# Second-order desorption peak

Deuterium atoms sit at low coverage on the (111) face of a platinum contact. They recombine in pairs and leave as D₂ while the surface is heated. The model has the following premises.

- $\theta$ is the number of adsorbed atoms per surface site, and the atoms are lost at the rate
$$-\frac{d\theta}{dt}=\nu_2\,\theta^2 e^{-E/k_BT}.$$
Here $\nu_2$ counts atoms lost, so D₂ molecules leave at half this rate per site.
- $E>0$ and $\nu_2>0$ depend on neither coverage nor temperature, and no gas readsorbs.
- The temperature rises linearly, $dT/dt=\beta>0$, and $\theta\to\theta_0$ as $T\to0$.

Write $x=E/k_BT$, and let the subscript $p$ mark the maximum of the desorption rate per unit temperature,
$$r\equiv-\frac{d\theta}{dT}=\frac{\nu_2}{\beta}\,\theta^2e^{-x}.$$
Since $\beta$ is constant, the rate per unit time peaks at the same temperature. With $E_2(x)=\int_1^\infty e^{-xt}t^{-2}\,dt$, the results to be derived are:

1. Coverage: $\dfrac1\theta=\dfrac1{\theta_0}+\dfrac{\nu_2T}{\beta}E_2(x)$.
2. Peak: $\dfrac{E}{k_BT_p^2}=2\theta_p\dfrac{\nu_2}{\beta}e^{-x_p}$, with $\theta_p=\dfrac{\theta_0}{2}\left[1+\dfrac{2}{x_p}+O(x_p^{-2})\right]$.
3. Shape: for $x_p\to\infty$ the peak tends to $\operatorname{sech}^2$, with full width at half maximum $4\ln(1+\sqrt2)\,k_BT_p^2/E$, where the prefactor is 3.53.
4. Trailing edges: curves of different $\theta_0$ merge at high temperature.
5. Coverage plot: $\ln(\theta_0T_p^2)$ against $1/T_p$ has the slope $E/k_B$ to leading order in $1/x_p$.

## First derivation: integrating the rate law

**Coverage.** Separating variables gives
$$\frac1\theta-\frac1{\theta_0}=\frac{\nu_2}{\beta}\int_0^Te^{-E/k_BT'}\,dT'.$$
The substitution $T'=T/t$ turns the integral into $T\int_1^\infty e^{-xt}t^{-2}dt=T\,E_2(x)$. This is result 1.

**Peak condition.** Since $dx/dT=-E/(k_BT^2)$,
$$\frac{d\ln r}{dT}=\frac2\theta\frac{d\theta}{dT}+\frac{E}{k_BT^2}=-\frac{2\nu_2}{\beta}\theta e^{-x}+\frac{E}{k_BT^2}.$$
Setting this to zero gives the peak condition in result 2.

**Coverage at the peak.** Define $g(x)=x e^xE_2(x)$. The peak condition gives $\nu_2/\beta=x_pe^{x_p}/(2\theta_pT_p)$. Inserted into result 1, this yields
$$\frac1{\theta_p}=\frac1{\theta_0}+\frac{g(x_p)}{2\theta_p},\qquad\text{so}\qquad \theta_p=\theta_0\left[1-\tfrac12g(x_p)\right].$$
To estimate $g$, put $t=1+s/x$ in the definition of $E_2$:
$$g(x)=\int_0^\infty\frac{e^{-s}}{(1+s/x)^2}\,ds.$$
For $u\ge0$, Taylor's theorem gives $1-2u\le(1+u)^{-2}\le1-2u+3u^2$. Integrating with $u=s/x$,
$$1-\frac2x\le g(x)\le1-\frac2x+\frac6{x^2}.$$
Therefore
$$\frac{\theta_0}2\left(1+\frac2{x_p}-\frac6{x_p^2}\right)\le\theta_p\le\frac{\theta_0}2\left(1+\frac2{x_p}\right),$$
which completes result 2.

**Shape.** Let $y=x_p-x$, which is positive above $T_p$, and let
$$B(x)=\theta_0\frac{\nu_2T}{\beta}E_2(x)=\Lambda\,\frac{e^{-x}g(x)}{x^2},\qquad \Lambda=\frac{\theta_0\nu_2E}{k_B\beta}.$$
Result 1 reads $\theta=\theta_0/(1+B)$. At the peak $B_p=\theta_0/\theta_p-1$, which tends to 1 as $x_p\to\infty$. At fixed $y$,
$$\frac{B(x)}{B_p}=e^y\left(\frac{x_p}{x}\right)^2\frac{g(x)}{g(x_p)}\to e^y.$$
Hence $\theta\to\theta_0/(1+e^y)$, and
$$\frac r{r_p}=\left(\frac{\theta}{\theta_p}\right)^2e^y\to\frac{4e^y}{(1+e^y)^2}=\operatorname{sech}^2\frac y2.$$
Half height requires $\cosh(y/2)=\sqrt2$, or $y=\pm2\ln(1+\sqrt2)$. The definition of $y$ gives
$$T-T_p=\frac{k_BT_p^2}{E}\,\frac{y}{1-y/x_p},$$
so in the same limit the temperature scale is $k_BT_p^2/E$ per unit of $y$. The width in result 3 follows.

**Trailing edges.** Let $\theta_\infty(T)=\beta/[\nu_2TE_2(x)]$. Result 1 then gives
$$r=\frac{\nu_2}{\beta}\,\frac{\theta_\infty^2e^{-x}}{(1+\theta_\infty/\theta_0)^2}.$$
The integral $TE_2(x)$ grows without bound as $T$ rises, so $\theta_\infty/\theta_0\to0$. The dependence on $\theta_0$ disappears, which is result 4.

**Coverage plot.** Combining the peak condition with $2\theta_p=\theta_0[2-g(x_p)]$ gives
$$\ln(\theta_0T_p^2)=\frac{E}{k_BT_p}+\ln\frac{\beta E}{k_B\nu_2}-\ln[2-g(x_p)],$$
where the arguments of the first two logarithms are taken in the same temperature unit. The slope against $1/T_p$ is
$$\frac{E}{k_B}\left[1+\frac{g'(x_p)}{2-g(x_p)}\right].$$
The integral for $g$ shows that $g'>0$ and $g<1$. Differentiating $g=xe^xE_2$, with $E_2'=-E_1$ and $E_2=e^{-x}-xE_1$, where $E_1(x)=\int_1^\infty e^{-xt}t^{-1}dt$, gives $g'=(1+2/x)g-1$. The upper bound on $g$ then yields $g'\le2/x^2+12/x^3$. The slope thus exceeds $E/k_B$ by a relative amount below $2/x_p^2+12/x_p^3$, which proves result 5.

## Second derivation: a logistic equation for the relative rate

This route follows the fractional loss of coverage per unit of $\xi=-x$, without first integrating the Arrhenius factor. Define
$$w=-\frac{d\ln\theta}{d\xi}.$$
Since $d\xi/dT=x/T$, the rate law gives
$$w=\frac{\nu_2}{\beta}\,\theta\,\frac Tx\,e^{-x}.$$
Because $T/x$ is proportional to $x^{-2}$, its logarithm has the derivative $2/x$ with respect to $\xi$. Differentiating $\ln w$ therefore gives
$$\frac{dw}{d\xi}=w\left(1+\frac2x-w\right),\qquad w\to0\ \text{ as }\ T\to0.$$

**Peak condition.** From $r\propto\theta^2e^\xi$,
$$\frac{d\ln r}{d\xi}=1-2w,$$
so a maximum requires $w=\tfrac12$. Inserting the expression for $w$ gives $2\theta_p(\nu_2/\beta)e^{-x_p}=x_p/T_p$, the peak condition in result 2.

There is one such point. While $w\le\tfrac12$, $d\ln w/d\xi\ge\tfrac12+2/x$, whose integral diverges as $x\to0$, so $w$ must reach $\tfrac12$. At $w=\tfrac12$ the slope $dw/d\xi$ is positive, so $w$ cannot cross back. The rate rises before this point and falls after it.

**Coverage at the peak.** Dividing the equations for $\ln\theta$ and $w$ gives
$$\ln\frac{\theta_0}{\theta_p}=\int_0^{1/2}\frac{dw}{1+2/x-w}.$$
Replace $2/x$ by its peak value $\epsilon=2/x_p$. The integral becomes $\ln[(1+\epsilon)/(\tfrac12+\epsilon)]$, and
$$\frac{\theta_p}{\theta_0}\simeq\frac{1+2\epsilon}{2(1+\epsilon)}=\frac12\left[1+\epsilon+O(\epsilon^2)\right].$$

The replacement must not spoil the term in $\epsilon$. Below the peak temperature $x>x_p$, and both denominators are at least $\tfrac12$. The original integral therefore exceeds the replaced one by at most
$$4\int_0^{1/2}\left(\frac2{x_p}-\frac2x\right)dw\le\frac8{x_p^2}\int_0^{1/2}(x-x_p)\,dw=\frac8{x_p^2}\int_{x_p}^\infty w\,dx.$$
The last step is an integration by parts. Since $d\ln w/d\xi\ge\tfrac12$ here, $w\le\tfrac12e^{-(x-x_p)/2}$, and the last integral is at most 1. The error in $\ln\theta_p$ is thus at most $8/x_p^2$, and result 2 stands.

**Shape.** For $x_p\to\infty$ at fixed $y=\xi-\xi_p$, the term $2/x$ vanishes. The equation becomes $dw/dy=w(1-w)$ with $w(0)=\tfrac12$, so $w=1/(1+e^{-y})$. Then
$$\frac{d\ln r}{dy}=1-2w=-\tanh\frac y2,\qquad \frac r{r_p}=\operatorname{sech}^2\frac y2.$$
The half-height points are $y=\pm2\ln(1+\sqrt2)$. In this limit $T/T_p=x_p/(x_p-y)\to1$, so a step $dy$ corresponds to $dT=(k_BT_p^2/E)\,dy$. This is result 3.

**Coverage and trailing edges.** The reciprocal $v=1/w$ obeys a linear equation,
$$\frac{dv}{d\xi}+\left(1+\frac2x\right)v=1.$$
Its integrating factor is $e^{-x}/x^2$. With $\int_x^\infty e^{-s}s^{-2}ds=E_2(x)/x$, the solution is
$$\frac1w=C\,x^2e^x+x e^xE_2(x).$$
Now $1/\theta=(\nu_2/\beta)(T/x)e^{-x}/w$ becomes
$$\frac1\theta=\frac{\nu_2E}{\beta k_B}C+\frac{\nu_2T}{\beta}E_2(x).$$
The condition $\theta\to\theta_0$ as $T\to0$ fixes the first term as $1/\theta_0$, so $C=1/\Lambda$, and result 1 is recovered. The initial coverage enters $1/w$ through $C$ alone. The ratio of the $C$ term to the other term is $Cx/E_2(x)$, which tends to zero as $x\to0$. Both $w$ and $\theta$ therefore lose their dependence on $\theta_0$, as does $r=w\theta x/T$. This is result 4.

**Coverage plot.** At $w=\tfrac12$ the solution gives $x_p^2e^{x_p}/\Lambda+x_pe^{x_p}E_2(x_p)=2$. By the peak condition, the first term equals $2\theta_p/\theta_0$, which is $1+O(1/x_p)$. Hence
$$\theta_0T_p^2=\frac{\beta E}{k_B\nu_2}\,e^{E/k_BT_p}\left[1+O(1/x_p)\right].$$
The leading factor gives a straight line of slope $E/k_B$ in the logarithmic plot, which is result 5.

## What each route assumes

Both routes use the premises listed at the start: second-order loss, constant $E$ and $\nu_2$, no readsorption, a linear ramp, and initial coverage $\theta_0$ in the limit $T\to0$.

The first route uses constant $E$, $\nu_2$ and $\beta$ to reduce the whole thermal history to $TE_2(x)$. Its bounds on $\theta_p$ hold for every $x_p>0$. The $\operatorname{sech}^2$ shape also requires $x_p\to\infty$ at fixed $y$.

The second route uses the same constants locally, in the term $2/x$ of the logistic equation. Its estimate of $\theta_p$ also replaces that term by its peak value, with the error bounded above. Its shape requires the same limit as in the first route.

## Numbers for a model surface

Take an assumed barrier $E=$ 0.8 eV, an assumed prefactor $\nu_2=$ 10¹³ s⁻¹ and a heating rate of 2 K/s. The peak follows from $x_p^2e^{x_p}=\Lambda[2-g(x_p)]$.

| $\theta_0$ | $x_p$ | $T_p$ (K) | $\theta_p/\theta_0$ | $\tfrac12(1+2/x_p)$ |
|---|---|---|---|---|
| 0.01 | 27.23 | 341.0 | 0.533 | 0.537 |
| 0.02 | 27.87 | 333.1 | 0.532 | 0.536 |
| 0.05 | 28.73 | 323.2 | 0.532 | 0.535 |

The peak moves to lower temperature as the initial coverage rises. For $\theta_0=$ 0.05, the full curve has a width of 37.2 K, narrower than the limiting formula's 39.7 K. At 400 K the rates for the largest and smallest initial coverages differ by 2.4 percent. The line through the first and last rows of the coverage plot returns a barrier of 0.8016 eV. These values belong to the model with its assumed parameters.

The three curves merge on their high-temperature side, although their peaks differ in height and position. They show the desorption rate per unit temperature, $r$, against $T$ for the initial coverages in the table, with $E=$ 0.8 eV, $\nu_2=$ 10¹³ s⁻¹ and $\beta=$ 2 K/s held fixed.

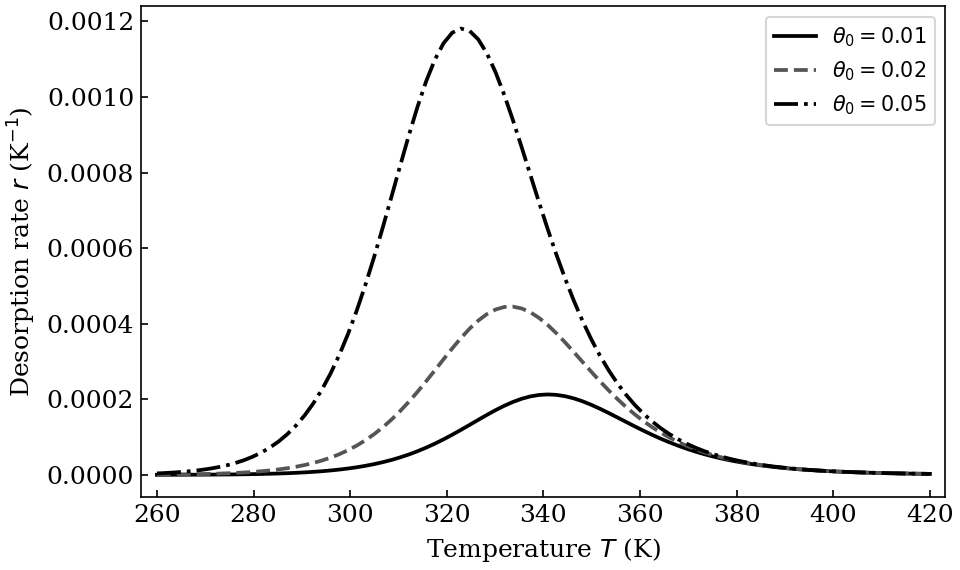

